## High-temperature energy of a harmonic vibration

**Problem.** A model diatomic etch gas of the I$_2$ kind has one harmonic vibration per molecule, with an assumed wavenumber $\tilde\nu$ of 214 cm$^{-1}$. The molecules are independent and in canonical equilibrium at 400 K. Find the mean vibrational energy $U$ at high temperature, including the leading quantum correction.

**Conventions.** Energies are measured from the potential minimum, so $E_n=(n+\tfrac12)\hbar\omega$ with $n=0,1,2,\dots$ and $\omega=2\pi c\tilde\nu$. With Boltzmann's constant $k$, put $\beta=1/kT$ and $x=\beta\hbar\omega$. High temperature means $x\ll1$.

### Wrong attempt

**Line 1.** The geometric series gives

$$Z=\sum_{n=0}^\infty e^{-(n+1/2)x}=\frac{e^{-x/2}}{1-e^{-x}}=\frac{1}{2\sinh(x/2)}.$$

**Line 2.** The mean energy is

$$U=-\frac{\partial\ln Z}{\partial\beta}=\frac{\hbar\omega}{2}+\frac{\hbar\omega}{e^x-1}.$$

**Line 3 (faulty).** "Since $e^x-1\approx x$, the second term becomes $kT$, and the zero-point term remains as the quantum correction":

$$U_{\rm wrong}=kT+\frac{\hbar\omega}{2}.$$

### Symptom

Line 2 can be rewritten as

$$U=\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2kT}.$$

This function is unchanged by the formal replacement $\hbar\to-\hbar$, so its expansion contains no odd power of $\hbar$. The term $\hbar\omega/2$ in $U_{\rm wrong}$ violates that symmetry.

Checking the limiting heat capacity misses the slip, because a constant drops out of $dU/dT$.

### The faulty line

Lines 1 and 2 are correct. Line 3 keeps one term of order $\hbar\omega$ and discards another. Carrying the exponential further,

$$\frac{1}{e^x-1}=\frac{1}{x\,(1+x/2+x^2/6+\dots)}=\frac1x-\frac12+\frac{x}{12}+O(x^3).$$

The discarded $-\tfrac12$, multiplied by $\hbar\omega$, cancels the zero-point term.

### Mended derivation

Inserting this expansion in Line 2 gives

$$U=\frac{\hbar\omega}{2}+kT-\frac{\hbar\omega}{2}+\frac{(\hbar\omega)^2}{12kT}+\dots,$$

$$\boxed{U=kT\left[1+\frac{x^2}{12}+O(x^4)\right]}$$

The leading correction is quadratic in $\hbar$ and vanishes as $T\to\infty$.

The heat capacity $C=dU/dT$ and the entropy $S=k\ln Z+U/T$ follow from the closed forms:

$$\frac Ck=\frac{(x/2)^2}{\sinh^2(x/2)}=1-\frac{x^2}{12}+O(x^4),$$

$$\frac Sk=\frac{x}{e^x-1}-\ln(1-e^{-x})=1-\ln x+O(x^2).$$

For small $x$, Line 1 gives $Z\approx1/x$. This agrees with the classical integral for reduced mass $m$, displacement $q$ and momentum $p$,

$$Z_{\rm cl}=\iint\frac{dq\,dp}{2\pi\hbar}\,e^{-\beta(p^2/2m+m\omega^2q^2/2)}=\frac1x,$$

which yields $U=kT$ and $C=k$ with the same energy zero.

### Size of the error

For the model, $x=$ 0.770. Per mole of molecules:

| Expression | Energy (kJ/mol) | Deviation from closed form (%) |
|---|---|---|
| Closed form, $(\hbar\omega/2)\coth(x/2)$ | 3.488 | 0 |
| Wrong, $kT+\hbar\omega/2$ | 4.606 | 32.0 |
| Classical, $kT$ | 3.326 | −4.66 |
| Mended, $kT(1+x^2/12)$ | 3.490 | 0.046 |

The slip overestimates the energy by

$$U_{\rm wrong}-U=kT\left(1-\frac{x}{e^x-1}\right),$$

which is 1.12 kJ/mol here. The supposed correction leaves the answer further from the closed form than $kT$ alone. As $T\to\infty$, the error tends to the whole zero-point energy $\hbar\omega/2$, or 1.28 kJ/mol.

The temperature $T$ is varied in the plot of the four molar energies, with $\tilde\nu$ held at 214 cm$^{-1}$. As $T$ rises, the closed form approaches the classical line $kT$, while $U_{\rm wrong}$ stays above that line by the full zero-point energy. The mended expression follows the closed form closely except at low temperature, where $x$ is large and the closed form levels off at $\hbar\omega/2$.

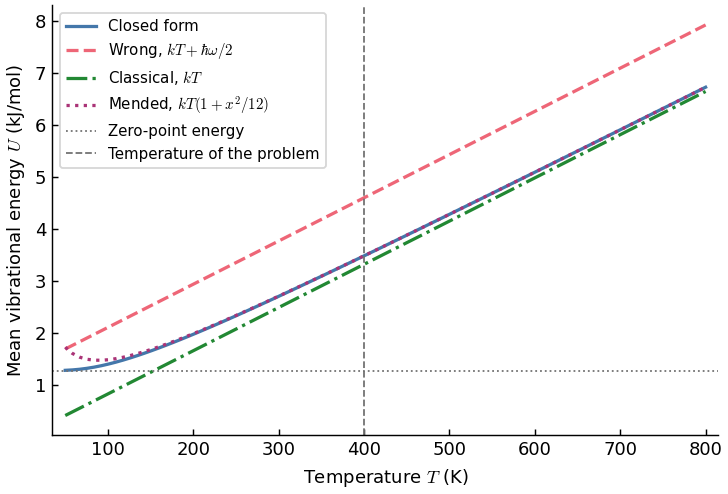

